# Avalanche threshold of parallel nanowires

**Student:** A photon hits one wire. Why should its neighbours switch?

**Lecturer:** Take $N\ge2$ equal superconducting wires in parallel. Each has constant kinetic inductance $L$, no mutual inductance, and turns resistive above the switching current $I_{sw}$. The bundle, in series with an inductor $L_s=\lambda L$, is connected across an ideal current source $I_b$ and a load resistor $R>0$. Initially each wire carries $I_b/N$, and the reduced bias is $b=I_b/(NI_{sw})<1$.

One wire fires at $t=0$. Call its current $x$, the load current $y$, and the current in each of the other $M=N-1$ wires $j$. Current conservation gives

$$j=\frac{I_b-x-y}{M}.$$

If $x$ falls to zero while $y=0$, the others switch together when $I_b/M>I_{sw}$. That is the general statement:

$$b>b_0=\frac{N-1}{N}.$$

**Student:** You decreed $y=0$. But the fired wire develops a voltage, and the load sees it.

**Lecturer:** Then solve the circuit. Give that wire a resistance $r$ until it heals at time $t_h$. Kirchhoff's voltage law reads

$$L\dot x+rx=L\dot j,\qquad L\dot j-L_s\dot y=Ry.$$

Eliminating $j$ leaves two coupled currents,

$$DL\dot x=-\frac{r}{f}x+Ry,\qquad DL\dot y=rx-NRy,$$

where $D=N\lambda+1$ and $f=1/(M\lambda+1)$. Take a short, strong resistive pulse: $t_h\to0$ with $rt_h/L\to\infty$ at fixed $R$. The terms in $Ry$ have no time to act, so

$$x=\frac{I_b}{N}e^{-t/\tau},\qquad y=f\left(\frac{I_b}{N}-x\right),\qquad \tau=\frac{fDL}{r}.$$

The wire empties, and a fraction $f$ of its current leaks to the load. With $x=0$ and $y=fI_b/N$, the condition $j>I_{sw}$ for a prompt cascade becomes

$$b>b_p=\frac{b_0}{1-f/N}=b_0+\frac{1}{N(N\lambda+1)}.$$

**Student:** Surely a larger $r$ moves the current across before it can leak?

**Lecturer:** No, it speeds up transfer and leakage alike: $f$ does not contain $r$. Without the series inductor, $f=1$ and $b_p=1$, so no allowed bias gives a prompt cascade. As $\lambda\to\infty$, the leak closes and $b_p\to b_0$.

**Student:** But current cannot stay in a resistor shunted by a superconductor. It comes back.

**Lecturer:** It does. After healing, $r=0$, so $y$ decays at the rate $NR/(DL)$ and $\dot x=\dot j$. Every wire, including the healed one, regains $1/N$ of the leaked current. Thus $j$ rises monotonically towards $I_b(1-f/N^2)/M$, and a delayed cascade occurs for $b_d<b<b_p$, where

$$b_d=\frac{b_0}{1-f/N^2}.$$

For finite $\lambda$ we have $b_0<b_d<b_p$: leakage raises both thresholds. The share returned to the healed wire keeps $b_d$ above $b_0$. If $r$ stayed on, $x$ and $y$ would both decay to zero and $j$ would approach $I_b/M$.

**Student:** How much does this matter for three wires?

**Lecturer:** Then $b_0=2/3$, and

$$b_p=\frac{2\lambda+1}{3\lambda+1},\qquad b_d=\frac{3(2\lambda+1)}{9\lambda+4}.$$

Model three NbN wires of width 50 nm by the assumed values $I_{sw}$ = 10 µA, $L$ = 20 nH and $L_s$ = 200 nH. The middle row is this model; the others change the series inductor.

| $\lambda$ | $f$ | $b_d$ | $b_p$ |
|---|---|---|---|
| 1 | 0.333 | 0.6923 | 0.7500 |
| 10 | 0.0476 | 0.6702 | 0.6774 |
| 100 | 0.00498 | 0.6670 | 0.6678 |

The general statement asks for a bias above 20.00 µA. The model needs more than 20.11 µA for a delayed cascade and more than 20.32 µA for a prompt one, which is 1.6 % above the leak-free threshold.

The prompt and delayed thresholds $b_p$ and $b_d$ are compared with the leak-free value $b_0=2/3$ in the plot, as functions of $\lambda$ for three wires; a bias between the two curves gives a cascade only after the fired wire has healed. As $\lambda\to0$ this window is widest, with $b_p\to1$ and $b_d\to3/4$. A larger series inductor closes the leak, and at the model's $\lambda$ = 10 both curves already lie close to $b_0$.

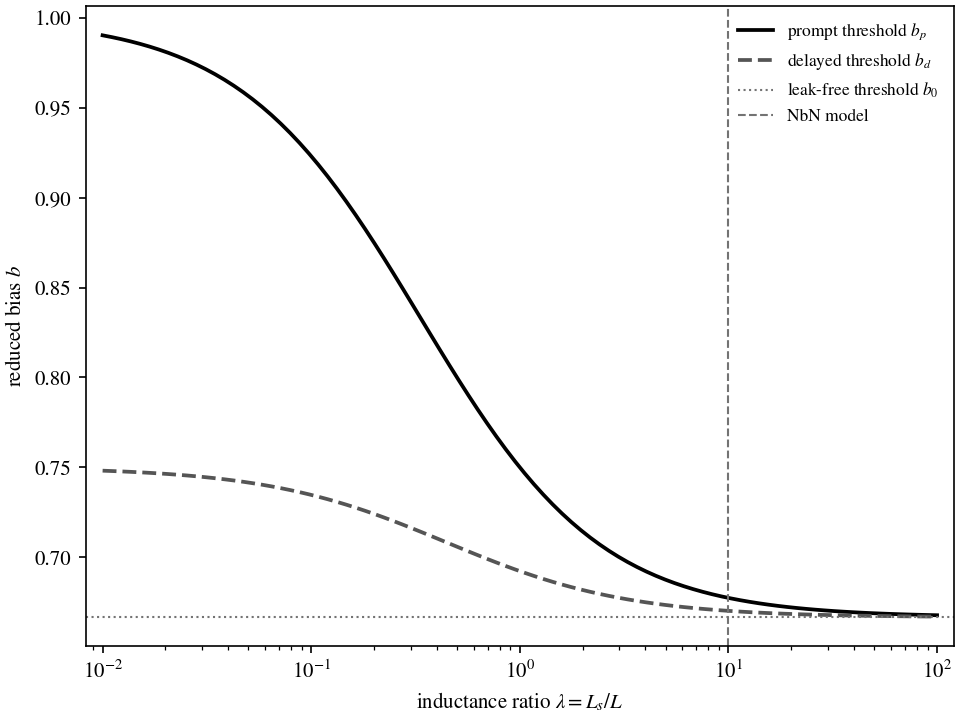

